Dear colleague,

Under the premises listed below, a round magnetic lens focuses a faster electron farther downstream than a slower one, and the field reversals of your permanent magnets cannot change that sign. I derive this from the Lorentz force, express the chromatic aberration coefficient $C_c$ as an integral over one ray, bound it by the focal length, and evaluate it for a model lens at 5 kV.

## Premises and conventions

1. The electrons are classical point particles of rest mass $m$ and charge $-e$, with $e>0$. They neither radiate nor act on one another.
2. The magnetic field is static and rotationally symmetric about the $z$ axis, and the beam travels towards positive $z$. The bore contains no current, no magnetic material and no electric field.
3. The field on the axis, $B(z)$, is smooth and bounded, and far from the lens it falls at least as fast as $|z|^{-3}$. It may change sign and have several maxima, so a column of coaxial magnetic lenses counts as one field.
4. The rays are paraxial: the equations of motion are kept to first order in the distance from the axis and in the slope. A prime denotes $d/dz$.
5. The launch of a ray is independent of its energy. It starts either from a point on the axis at $z_o$ with a given slope, or parallel to the axis at a given height, in which case $z_o=-\infty$. It crosses the axis at a later plane $z_i$, the focus.

Let $eV$ be the kinetic energy, so that $V>0$ is the accelerating voltage. The relativistic relation $p^2c^2=(eV)^2+2(eV)(mc^2)$, with $c$ the speed of light, gives the momentum $p$ as

$$p^2=2emV^*,\qquad V^*=V(1+\epsilon V),\qquad \epsilon=\frac{e}{2mc^2}. \tag{1}$$

I label an electron of another energy by the number $\delta$ for which its $V^*$ is $1+\delta$ times the nominal one. Differentiating (1) relates $\delta$ to a small offset $\Delta V$ of the voltage:

$$\delta=g\,\frac{\Delta V}{V},\qquad g=\frac{V}{V^*}\frac{dV^*}{dV}=\frac{1+2\epsilon V}{1+\epsilon V}. \tag{2}$$

The factor $g$ is positive, and in the nonrelativistic limit $\epsilon V\to0$ we have $V^*\to V$ and $g\to1$. The coefficient of axial chromatic aberration, referred to the image side, is defined by

$$C_c=\left.\frac{dz_i}{d\delta}\right|_{\delta=0}, \tag{3}$$

with the field and the launch held fixed. It is a length, and a positive value means that the faster electron crosses the axis farther downstream. If you plot the position of the focus against $\Delta V/V$, the slope is $gC_c$.

## The ray equation

We first need the field near the axis. By rotational symmetry $B_z$ is an even function of the transverse coordinates, so to first order it equals $B(z)$. The azimuthal component vanishes, because Ampère's law applied to a circle about the axis encloses no current. With $\rho$ the distance from the axis, $\nabla\cdot\mathbf B=0$ reads $\rho^{-1}\partial(\rho B_\rho)/\partial\rho=-B'$, and the solution that is regular on the axis is $B_\rho=-\rho B'/2$. In Cartesian components,

$$B_x=-\tfrac12xB',\qquad B_y=-\tfrac12yB',\qquad B_z=B.$$

The force $-e\,\mathbf v\times\mathbf B$ is perpendicular to the velocity and does no work. The speed $v$ and the magnitude $p$ of the momentum are therefore constant, and the equation of motion is $(p/v)\,d\mathbf v/dt=-e\,\mathbf v\times\mathbf B$. To first order in the slopes, $\mathbf v=v\,(x',y',1)$ and $d/dt=v\,d/dz$. The two transverse components become

$$x''=-\frac ep\left(By'+\tfrac12B'y\right),\qquad y''=\frac ep\left(Bx'+\tfrac12B'x\right).$$

Introduce the complex coordinate $w=x+iy$ and the signed wavenumber $k(z)=eB(z)/(2p)$. Adding $i$ times the second equation to the first gives

$$w''=2ik\,w'+ik'\,w. \tag{4}$$

The terms containing $i$ couple $x$ to $y$. To remove them, go to a frame that turns about the axis through the Larmor angle $\varphi$:

$$w=r\,e^{i\varphi},\qquad \varphi(z)=\int_{z_o}^{z}k(\tilde z)\,d\tilde z. \tag{5}$$

Since $\varphi'=k$, the derivatives of $w$ are

$$w'=(r'+ikr)\,e^{i\varphi},\qquad w''=(r''+2ikr'+ik'r-k^2r)\,e^{i\varphi}.$$

The right side of (4) is then $(2ikr'-2k^2r+ik'r)\,e^{i\varphi}$. The terms $2ikr'$ and $ik'r$ cancel between the two sides, and with (1) what remains is

$$r''+k^2r=0,\qquad k^2=\frac{e^2B^2}{4p^2}=\frac18\,\frac{eB^2}{mV^*}. \tag{6}$$

This equation has real coefficients. If we lay the $x$ axis in the plane of the launch, both kinds of launch in premise 5 give real initial values, so $r$ stays real. It is the signed height of the ray in the turning frame. Because $|w|=|r|$, the focus is a zero of $r$, whatever the angle $\varphi$ may be there.

## The shift of the focus

Let $h(z)$ be the ray of nominal energy, scaled so that it arrives at the focus with unit slope:

$$h''+k^2h=0,\qquad h(z_i)=0,\qquad h'(z_i)=-1. \tag{7}$$

This scaling is possible for every focused ray. The equation is linear, and the slope at the focus cannot be zero, since a solution whose value and slope vanish at the same point vanishes everywhere. With this convention $h$ has the dimension of length.

An electron with the offset $\delta$ sees the same field, but by (6) its $k^2$ is divided by $1+\delta$. Its ray $r(z,\delta)$, launched in the same way as $h$, obeys

$$r''+\frac{k^2}{1+\delta}\,r=0,\qquad r(z,0)=h(z),$$

where $k$ from now on has its nominal value. Define $u(z)=\partial r/\partial\delta$ at $\delta=0$. Differentiating the equation with respect to $\delta$ gives

$$u''+k^2u=k^2h. \tag{8}$$

The launch does not depend on the energy, so $u$ and $u'$ vanish at $z_o$. For the parallel beam these conditions are limits as $z\to-\infty$, where $h$ tends to a constant. Premise 3 makes $k^2$ fall at least as fast as $|z|^{-6}$, so the integrals below converge.

We need the value of $u$ at the focus, and we can get it without solving (8). Multiply (8) by $h$, multiply (7) by $u$, and subtract. The terms $k^2hu$ cancel, leaving

$$hu''-uh''=(hu'-uh')'=k^2h^2.$$

Integrate this from $z_o$ to $z_i$. At the lower limit $hu'-uh'$ is zero because $u$ and $u'$ are. At the upper limit $h=0$ and $h'=-1$, so that $hu'-uh'=u(z_i)$. Hence

$$u(z_i)=\int_{z_o}^{z_i}k^2h^2\,dz. \tag{9}$$

The focus of the offset electron is defined by $r(z_i(\delta),\delta)=0$. The slope there is nonzero at $\delta=0$, so the implicit function theorem makes $z_i(\delta)$ differentiable, and

$$h'(z_i)\,\frac{dz_i}{d\delta}+u(z_i)=0.$$

With $h'(z_i)=-1$ this says that $dz_i/d\delta=u(z_i)$. Definition (3), together with (9) and (6), now gives the result:

$$\boxed{\,C_c=\frac18\,\frac{e}{mV^*}\int_{z_o}^{z_i}B^2(z)\,h^2(z)\,dz\,} \tag{10}$$

In the nonrelativistic limit the prefactor is $\tfrac18\,e/(mV)$ and the shift of the focus is $\Delta z_i=C_c\,\Delta V/V$. We have not assumed that the lens is thin, that the focus lies outside the field, or that it is the first crossing of the axis.

## The sign

The prefactor in (10) is positive and the integrand is a square, so $C_c\ge0$. Suppose that $C_c$ were zero. The continuous function $Bh$ would then vanish all the way from $z_o$ to $z_i$, and (7) would give $h''=0$, so the ray would be a straight line. A straight line that starts on the axis, or parallel to it, and meets the axis at $z_i$ coincides with the axis. That contradicts $h'(z_i)=-1$. Therefore

$$C_c>0 \tag{11}$$

for every field and every focus that satisfy premises 1 to 5. Since $B(z)$ may describe a whole column, no second round magnetic lens can cancel the axial chromatic aberration of the first. Reversing the polarity of a lens whose field does not overlap the others leaves $B^2$ unchanged, and with it both $h$ and $C_c$.

A second form of (10) gives a lower bound. Substitute $k^2h=-h''$ and integrate by parts:

$$C_c=-\int_{z_o}^{z_i}hh''\,dz=-\big[hh'\big]_{z_o}^{z_i}+\int_{z_o}^{z_i}h'^2\,dz.$$

The boundary term vanishes at the focus, where $h=0$. It vanishes at the launch as well, where $h=0$ for a point source and $h'=0$ for a parallel beam. Thus

$$C_c=\int_{z_o}^{z_i}h'^2\,dz. \tag{12}$$

Suppose that your lens leaves a field-free working distance $D$ between the end of its field and the focus. Along that stretch $h'=-1$, so it contributes $D$ to (12). The part inside the field adds a positive amount, because $h'$ is continuous and equals $-1$ at the exit. It follows that

$$C_c>D. \tag{13}$$

## A parallel beam and the thin lens

Now let the beam enter parallel to the axis. As long as its height is positive, (6) gives $r''\le0$, so the slope cannot increase. Once the ray has met a nonzero field its slope is negative and stays at least that steep, so the ray reaches the axis. Every nonzero field therefore focuses the beam. Take $z_i$ to be the first crossing, and define the focal length as

$$f=h(-\infty).$$

A ray that enters at the height $r_0$ is then $r_0h/f$, and it crosses the axis with a slope of magnitude $r_0/f$. This definition uses the slope at the crossing itself, whether or not the field has ended there.

Ahead of the first focus $h$ is positive and $h''\le0$, so $h'$ falls monotonically from $0$ to $-1$. The whole drop in height is $f$, which means that $\int|h'|\,dz=f$. Subtracting (12) from this integral gives

$$f-C_c=\int_{-\infty}^{z_i}|h'|\,\big(1-|h'|\big)\,dz. \tag{14}$$

The integrand is nowhere negative, since $0\le|h'|\le1$. It is positive on some interval, since the continuous slope has to pass through the values between $0$ and $-1$. Hence $C_c<f$.

Let the field be confined to a length $L$ of the axis. The integrand of (14) vanishes ahead of the field, where $h'=0$, and behind it, where $h'=-1$. Inside the field it is at most $1/4$, the maximum of $q(1-q)$ for $q$ between $0$ and $1$. We obtain

$$f-\frac L4\le C_c<f. \tag{15}$$

A thin lens is the limit $L/f\to0$. Dividing (15) by $f$ shows that in this limit, for any profile of the field,

$$C_c=f\qquad\text{(thin lens, distant object)}. \tag{16}$$

You can reach the same limit through the focal length. Integrating (7) from $-\infty$ to $z_i$ gives $\int k^2h\,dz=1$. For $f>L$ the height inside the field lies between $f-L$ and $f$, because the slope does not exceed unity in magnitude. Therefore

$$\frac1f\le\int k^2\,dz\le\frac1{f-L},$$

and the thin lens has $1/f=\tfrac18\,\frac{e}{mV^*}\int B^2\,dz$. Its focal length is proportional to $V^*$, so the focus moves by $f\delta$, in agreement with (16).

## What permanent magnets imply

Take a lens built from magnets and pole pieces of finite size, with no free current anywhere and with the whole axis running through the open bore. Then $\nabla\times\mathbf H=0$ throughout space, and $\mathbf H$ is minus the gradient of a single-valued potential. Far away this is at most a dipole potential, so it tends to the same value at both ends of the axis. On the axis $B=\mu_0H_z$, with $\mu_0$ the vacuum permeability, and hence

$$\int_{-\infty}^{\infty}B(z)\,dz=0. \tag{17}$$

The axial field of your lens must therefore change sign. By (5), the Larmor angle accumulated through the whole field is zero for every energy. The chromatic shift does not share this cancellation: the rotation is linear in $B$, whereas regions of either sign add to the integral of $B^2h^2$ in (10).

The same integral gives the response to a change in the strength of the magnets. If the field is multiplied everywhere by $1+b$, then $k^2$ is multiplied by $(1+b)^2/(1+\delta)$. To first order this is the effect of an offset $\delta-2b$ at fixed field, so

$$\Delta z_i=C_c\left(g\,\frac{\Delta V}{V}-2b\right). \tag{18}$$

A suitable change of voltage thus restores the focus after a uniform change of field.

## The blur at the focus

A ray of nominal energy that reaches the focus with the slope $-\alpha$ is $\alpha h$. With the same launch and the offset $\delta$ it becomes $\alpha(h+u\delta)$ to first order. At a distance $s$ beyond the nominal focus we have $h=-s$ and $u=C_c$ to leading order, so the height there is

$$r=\alpha\,(C_c\delta-s). \tag{19}$$

Choose $V$ as the mean voltage of the beam, so that the average $\langle\delta\rangle$ vanishes to first order, and assume that energy and launch are statistically independent. Squaring (19) and averaging gives

$$\langle r^2\rangle=\langle\alpha^2\rangle\left(C_c^2\langle\delta^2\rangle+s^2\right).$$

The minimum lies at $s=0$. By (11) it is positive for any beam with a spread in both angle and energy, so refocusing cannot remove the blur.

Let the rays fill a cone of half-angle $\alpha_0$ uniformly, and let the voltages fill a band of full width $W$ uniformly. The band in $\delta$ has the full width $\delta_W=gW/V$. The outermost rays at $s=0$ have $\alpha=\alpha_0$ and $\delta=\pm\delta_W/2$, while the averages are $\langle\alpha^2\rangle=\alpha_0^2/2$ and $\langle\delta^2\rangle=\delta_W^2/12$. The full diameter of the chromatic disc and its root-mean-square radius are therefore

$$d=C_c\,\alpha_0\,\delta_W,\qquad r_{\rm rms}=\frac{d}{2\sqrt6}. \tag{20}$$

For a parallel beam of radius $r_0$ we have $\alpha_0=r_0/f$. If the focus lies a distance $D$ behind the field, (13) and (15) enclose the diameter:

$$\frac Df\,r_0\,\delta_W<d<r_0\,\delta_W. \tag{21}$$

## A model lens at 5 kV

To satisfy (17), take two adjoining cells of opposite polarity: $B=B_0$ for $0<z<L/2$, $B=-B_0$ for $L/2<z<L$, and zero field elsewhere. The steps stand for the limit of smooth transitions, with the paraxial limit taken first. Equation (6) contains no derivative of the field, so $h$ and $h'$ remain continuous across them.

Throughout the lens $k^2$ has the constant value $k_0^2=\tfrac18\,eB_0^2/(mV^*)$. Put $\theta=k_0L$, with $k_0>0$, and require $\theta<\pi/2$, so that the focus lies behind the field. The ray that enters parallel to the axis is $h=f\cos k_0z$ inside the lens and a straight line afterwards. Its exit slope $-fk_0\sin\theta$ must equal $-1$, and its exit height $f\cos\theta$ then equals the working distance:

$$f=\frac1{k_0\sin\theta},\qquad D=\frac{\cot\theta}{k_0}. \tag{22}$$

The integral (10) becomes

$$C_c=k_0^2f^2\int_0^L\cos^2k_0z\,dz=\frac{\theta+\sin\theta\cos\theta}{2k_0\sin^2\theta}=\frac f2\left(\frac{\theta}{\sin\theta}+\cos\theta\right). \tag{23}$$

For small $\theta$ this gives $C_c/f=1-\theta^2/6+\dots$, which tends to the thin-lens value (16).

In this model we can also apply definition (3) directly. The focus lies at $z_i=L+\cot(k_0L)/k_0$, and $k_0$ varies with energy as $(1+\delta)^{-1/2}$. Thus

$$\frac{dz_i}{d\delta}=-\frac{k_0}{2}\,\frac{dz_i}{dk_0}=\frac{L}{2\sin^2\theta}+\frac{\cot\theta}{2k_0},$$

which is the same expression as (23).

For the numbers, take $V$ = 5 kV and the assumed model parameters $B_0$ = 40 mT and $L$ = 10 mm. For the beam, assume a radius $r_0$ = 80 µm and a uniform band of width $W$ = 0.6 V. Equations (1), (2), (22) and (23) give the following values for this model.

| Quantity | Value |
|---|---|
| Corrected voltage $V^*$ | 5.024 kV |
| Factor $g$ | 1.005 |
| Wavenumber $k_0$ | 83.7 m⁻¹ |
| Lens strength $\theta$ | 0.837 |
| Focal length $f$ | 16.1 mm |
| Working distance $D$ | 10.8 mm |
| Chromatic coefficient $C_c$ | 14.5 mm |
| Ratio $C_c/f$ | 0.898 |

The strength is below $\pi/2$, as required, and $C_c$ lies between $D$ and $f$. The thin-lens value $f$ exceeds $C_c$ by 1.63 mm, within the bound $L/4$ = 2.5 mm set by (15).

How far can you lower $C_c$ below the focal length by making this lens stronger? The plot shows $C_c/f$ from (23) between the thin-lens value and the lower bounds (13) and (15); in units of $f$ all of them depend on $\theta$ alone, and the lens of the table is marked at $\theta$ = 0.837. As $\theta$ approaches $\pi/2$ the working distance shrinks to zero, yet $C_c/f$ falls only to $\pi/4$ = 0.785.

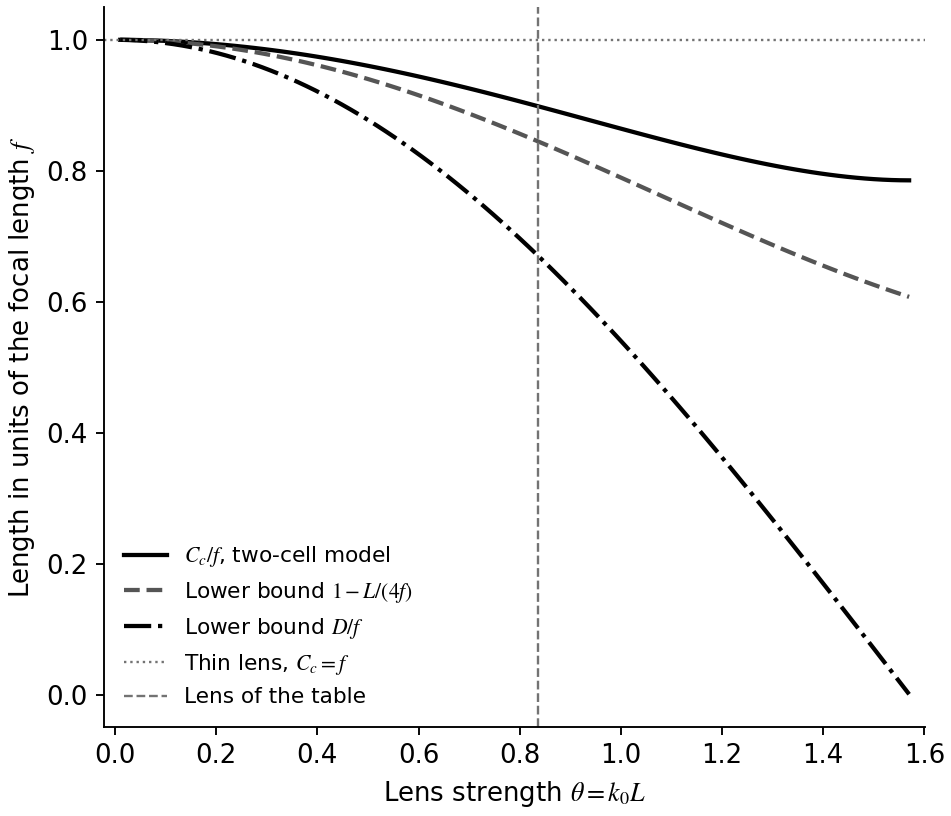

The band has the relative width $\delta_W$ = 1.21 × 10⁻⁴, and its foci are spread over $C_c\delta_W$ = 1.74 µm along the axis, with the fastest electrons farthest from the lens. Evaluating (22) separately at the two edges of the band, without expanding in $\delta$, gives 1.74 µm for the same distance. By (18), a uniform fractional change of the field of 6.03 × 10⁻⁵ would move the focus by this length.

The beam converges with the half-angle $\alpha_0$ = 0.00497 rad. By (21), every round magnetic lens with this focal length and working distance gives your beam a chromatic disc between 6.46 nm and 9.65 nm in diameter. For the two-cell model, (20) gives a diameter of 8.67 nm and a root-mean-square radius of 1.77 nm.